Dissociation at fixed pressure: the particle count behind the dilution law

1. The balances

A feed of argon and a diatomic gas X₂, with molecular fraction x, enters a well-mixed chamber of volume V at a total rate of Q particles per unit time. The absorbed power, the pressure p and the gas temperature T are fixed, and the gas is ideal. The total density of neutral particles is then N = p/(k_B T) at every x. Charged particles are left out of the pressure and of the count of X nuclei. The densities of argon, molecules and atoms are written n_A, n₂ and n_X.

Three premises fix the kinetics. First, electrons split a molecule into two atoms with a frequency ν = k n_e. The rate coefficient k does not depend on x, and the electron density n_e is prescribed to vary as 1/(1 + cx), with a constant c ≥ 0. Hence

ν = K/(1 + cx),   (1)

where K is the dissociation frequency as x goes to 0. Second, atoms recombine on the walls with a constant frequency w. Each atom so lost returns to the gas as half a molecule, and there is no other chemical loss. Third, the pump removes every species with the same frequency s. Unless stated otherwise, Q is fixed and a throttle sets s so that the pressure keeps its value.

In the steady state the gains and losses of argon, molecules and atoms balance:

(1 − x)Q/V = s n_A,
xQ/V + w n_X/2 = (ν + s)n₂,   (2)
2ν n₂ = (w + s)n_X.

Adding half of the third equation to the second removes both dissociation and recombination and leaves xQ/V = s(n₂ + n_X/2). With the abbreviation M = Q/(sV), the conservation of argon and of X nuclei reads

n_A = (1 − x)M,   n₂ + n_X/2 = xM.   (3)

Thus M = n_A + n₂ + n_X/2 is the density that the gas would have if all its atoms were paired, and xM is the molecule-equivalent density of X₂. Putting n₂ = xM − n_X/2 into the atom balance gives

n_X = 2xMν/(ν + w + s).   (4)

The pressure counts an atom as a whole particle, so that N = n_A + n₂ + n_X. By (3) this is

N = M + n_X/2.   (5)

2. Where the assumption enters

The assumption to be examined is that the extra particles made by dissociation can be left out of the pressure. It replaces (5) by M = N, and this replacement enters (4) in two places. In the numerator, the molecule-equivalent density becomes Nx. In the denominator, the pumping frequency becomes s₀ = Q/(NV), so that the total loss frequency of the atoms is a constant,

W = w + s₀.

Both s₀ and W keep these definitions in all that follows. With (1), the atom density under the assumption, marked by a superscript 0, is

n_X⁰ = 2NxK/D,   D = K + W(1 + cx).   (6)

Since d ln D/d ln x = Wcx/D, its logarithmic slope is

S₀ = d ln n_X⁰/d ln x = (K + W)/(K + W + Wcx).   (7)

Equations (6) and (7) are the dilution law. For c > 0 the slope is below one: when argon replaces part of the molecular feed, the atom density falls by a smaller factor than x does, because the electron density rises. For c = 0 the law is linear in x.

The densities of this solution add up to N + n_X⁰/2 = N(1 + u), where

u = n_X⁰/(2N) = xK/D.   (8)

They therefore correspond to a pressure that exceeds the set value by the fraction u. This fraction is the expansion parameter of the correction. It is the product of the feed fraction x and the degree of dissociation ν/(ν + W), so 0 < u < x.

3. The atom density without the assumption

Now keep (5), together with the three kinetic premises. In particular, the electron density remains the prescribed function of the feed fraction. Introduce

z = n_X/(2M),

the number of extra particles made per particle fed. Equation (5) and the definition of M give

M = N/(1 + z),   s = s₀(1 + z).   (9)

The first relation says that the new particles displace feed gas from the chamber. The second says that the throttle has to open, because 1 + z particles must leave for each one that enters. Dividing (4) by 2M and using w + s = W + s₀z gives z(ν + W + s₀z) = xν. After division by ν + W this becomes

z + σz² = u,   σ = s₀/(ν + W) = s₀(1 + cx)/D.   (10)

The parameter σ is the share of pumping in the sum ν + w + s₀, and so lies between 0 and 1. The left side of (10) rises steadily from zero for positive z, so there is one positive root. It gives

z = 2u/[1 + √(1 + 4σu)],   n_X = 2Nz/(1 + z).   (11)

Since u = z(1 + σz), the ratio of the corrected density to that of the dilution law is

n_X/n_X⁰ = 1/[(1 + z)(1 + σz)].   (12)

Each factor belongs to one of the two places where the assumption entered. The factor 1/(1 + z) is M/N, the displacement of feed gas. The factor 1/(1 + σz) is z/u, the ratio of the true degree of dissociation z/x to its uncorrected value u/x. It arises because faster pumping shortens the time that the gas spends in the discharge.

To obtain the first correction, iterate z = u − σz² at fixed σ, which gives z = u − σu² + 2σ²u³ + O(u⁴). Inserting this into z/(1 + z) = z − z² + z³ + O(z⁴) yields

n_X = n_X⁰ [1 − (1 + σ)u + (1 + 2σ + 2σ²)u² + O(u³)].   (13)

The first correction is thus a fractional reduction (1 + σ)u, of which u comes from displacement and σu from faster pumping.

The full reduction, δ = 1 − n_X/n_X⁰, can be bounded without any expansion. Equation (10) implies z ≤ u, and z/(1 + z) increases with z, so n_X/(2N) ≤ u/(1 + u). In the other direction, z = u − σz² ≥ u − σu², and therefore z/(1 + z) > z − z² ≥ u − (1 + σ)u². Dividing both results by u gives

u/(1 + u) ≤ δ < (1 + σ)u.   (14)

The dilution law overestimates the atom density at every x > 0, and the first-order term overestimates the reduction. Because u < x and σ < 1, the reduction is less than 2x for any values of the rate constants.

4. The slope without the assumption

Both u and σ depend on x. Their derivatives are du/d ln x = uS₀ and

g = dσ/d ln x = s₀cxK/D².

Differentiating (10) with respect to ln x gives (1 + 2σz) dz/d ln x + gz² = uS₀. From (11), d ln n_X/d ln z = 1/(1 + z). Combining the two and using u = z(1 + σz) once more, one finds the corrected slope

S = [(1 + σz)S₀ − gz]/[(1 + z)(1 + 2σz)],   (15)

or, to first order in u,

S = S₀ − u[(1 + σ)S₀ + g] + O(u²).   (16)

The quantity g can be written as σ[cx/(1 + cx)]K/D. Since K/D < S₀, it satisfies 0 ≤ g < σS₀, and the numerator of (15) is positive. That numerator is at most (1 + σz)S₀, while the denominator exceeds 1 + σz. It follows that

0 < S < S₀ ≤ 1.

The atom density still rises with x, and it still does so sublinearly. The qualitative statement of the dilution law therefore survives, and it now extends to c = 0.

The cause of the sublinearity is no longer the electron density alone. For small x, u tends to Kx/(K + W), σ tends to σ₀ = s₀/(K + W), and the product ug is of order x². Equations (7) and (16) then give

1 − S = [Wc + K(1 + σ₀)]x/(K + W) + O(x²).   (17)

The term Wc comes from the fall of the electron density, and the term K(1 + σ₀) from the particle count. Both multiply the first power of x. For c > 0 their ratio,

ρ = K(1 + σ₀)/(Wc),   (18)

does not depend on x. Strong dilution makes the relative error of the density as small as one likes, but it does not reduce the relative error of 1 − S to zero. Comparison of (17) with (7) shows that the initial bending of the curve is that of the dilution law with c replaced by

c_app = c + K(1 + σ₀)/W = c(1 + ρ).   (19)

A value of c inferred from this bending through (6), with K and W known, is too large by the factor 1 + ρ.

The pressure can also be held in a second way, with the pumping frequency fixed at s₀ and the feed rate lowered to Q = s₀VM. The term s₀z is then absent from the derivation of (10), so z = u, and

n_X = 2Nu/(1 + u) = 2NxK/[K + W + (Wc + K)x].   (20)

In this mode the reduction equals the lower bound in (14), and the slope is S₀/(1 + u). Equation (20) has the form of (6) over the whole range of x, with c replaced by c + K/W. The shape of a dilution curve taken at fixed pumping frequency therefore cannot by itself separate a falling electron density from a growing particle count.

5. Size of the correction for F₂ in argon

Take a model cleaning discharge with X = F, fed with F₂ and argon. The conditions are p = 40 Pa, T = 600 K, V = 0.01 m³ and Q = 5.0 × 10²⁰ s⁻¹. They give N = 4.83 × 10²¹ m⁻³ and s₀ = 10.4 s⁻¹. For the kinetics, assume a wall recombination frequency w = 10 s⁻¹, a dissociation frequency K = 200 s⁻¹ and a coefficient c = 10. These three are assumed parameters, and the numbers below are properties of the model. The atom loss frequency is W = 20.4 s⁻¹. As in (2), the film being removed is taken to consume no appreciable share of the fluorine.

The table compares the first correction with the full reduction from (12), and the slope (7) with the slope (15).

x       u        σ        (1 + σ)u     δ          S₀       S
0.02    0.018    0.055    1.88 %    1.85 %    0.982    0.964
0.1     0.083    0.086    9.02 %    8.27 %    0.915    0.837
0.2     0.153    0.119    17.1 %    14.6 %    0.844    0.713
0.5     0.310    0.193    37.0 %    26.9 %    0.684    0.481

At x = 0.2 the dilution law gives a fluorine atom density of 1.48 × 10²¹ m⁻³, and (11) gives 1.26 × 10²¹ m⁻³. The first-order term exceeds the full reduction by 2.5 percentage points, to be compared with 3.0 points for the second-order term of (13). Displacement is the larger of the two effects: the factor 1/(1 + z) is 0.869, whereas 1/(1 + σz) is 0.982. Solving (12) for x shows that the reduction reaches 10 % at x = 0.125.

The feed fraction x runs from pure argon to pure F₂ in the plot of the atom density, with p = 40 Pa, T = 600 K, K = 200 s⁻¹, w = 10 s⁻¹, s₀ = 10.4 s⁻¹ and c = 10 held fixed. All curves start with the same tangent, but the full result (11) falls increasingly below the dilution law, and the first-order form of (13) falls lower still. The curve (20) for fixed pumping frequency, which contains the displacement alone, lies only a little above the full result.

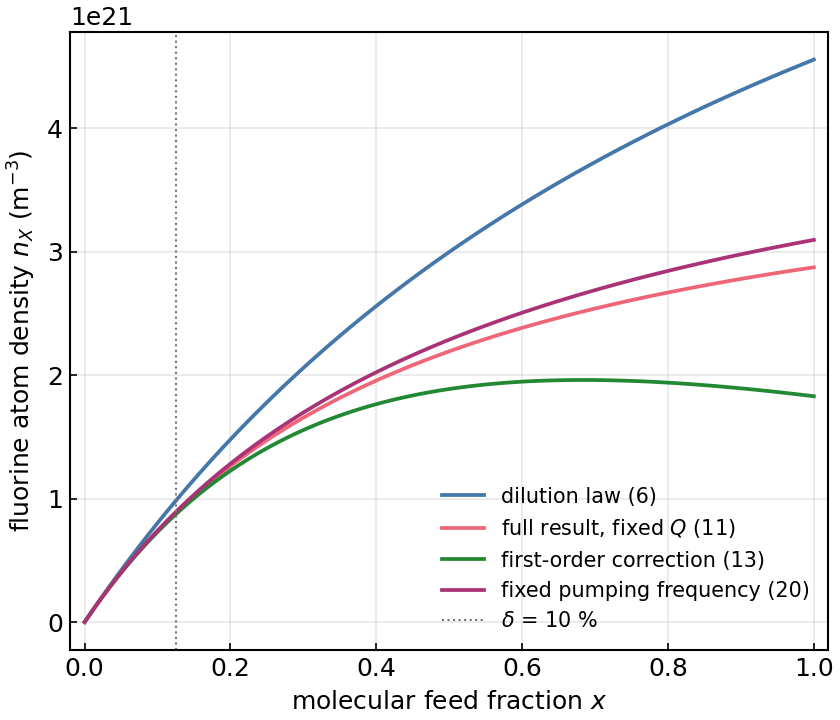

The departure from linearity is affected more strongly, in relative terms, than the density. At x = 0.2, 1 − S is 0.287 instead of 0.156. In the dilute limit ρ = 1.03, so the particle count bends the curve about as much as the electron density does, and (19) gives c_app = 20.3 in place of 10. With a smaller assumed dissociation frequency, K = 20 s⁻¹, and the other parameters unchanged, ρ drops to 0.123 and the reduction at x = 0.2 to 6.4 %.

Inside the discharge volume, the atom flux onto a surface is n_X v̄/4, where v̄ is the mean thermal speed of the atoms. At fixed T and constant reaction probability, the removal rate is then lower than the dilution law predicts by the full fraction δ. The number of atoms that leave the discharge per unit time is sVn_X = 2Qz, against s₀Vn_X⁰ = 2Qu under the assumption. The lower density M and the higher pumping frequency cancel in the product sM = Q/V, and the ratio of the two outflows is the single factor 1/(1 + σz). At x = 0.2 the model's atom outflow is reduced by 1.8 %, while its atom density, and with it the removal rate inside the discharge, is reduced by 14.6 %.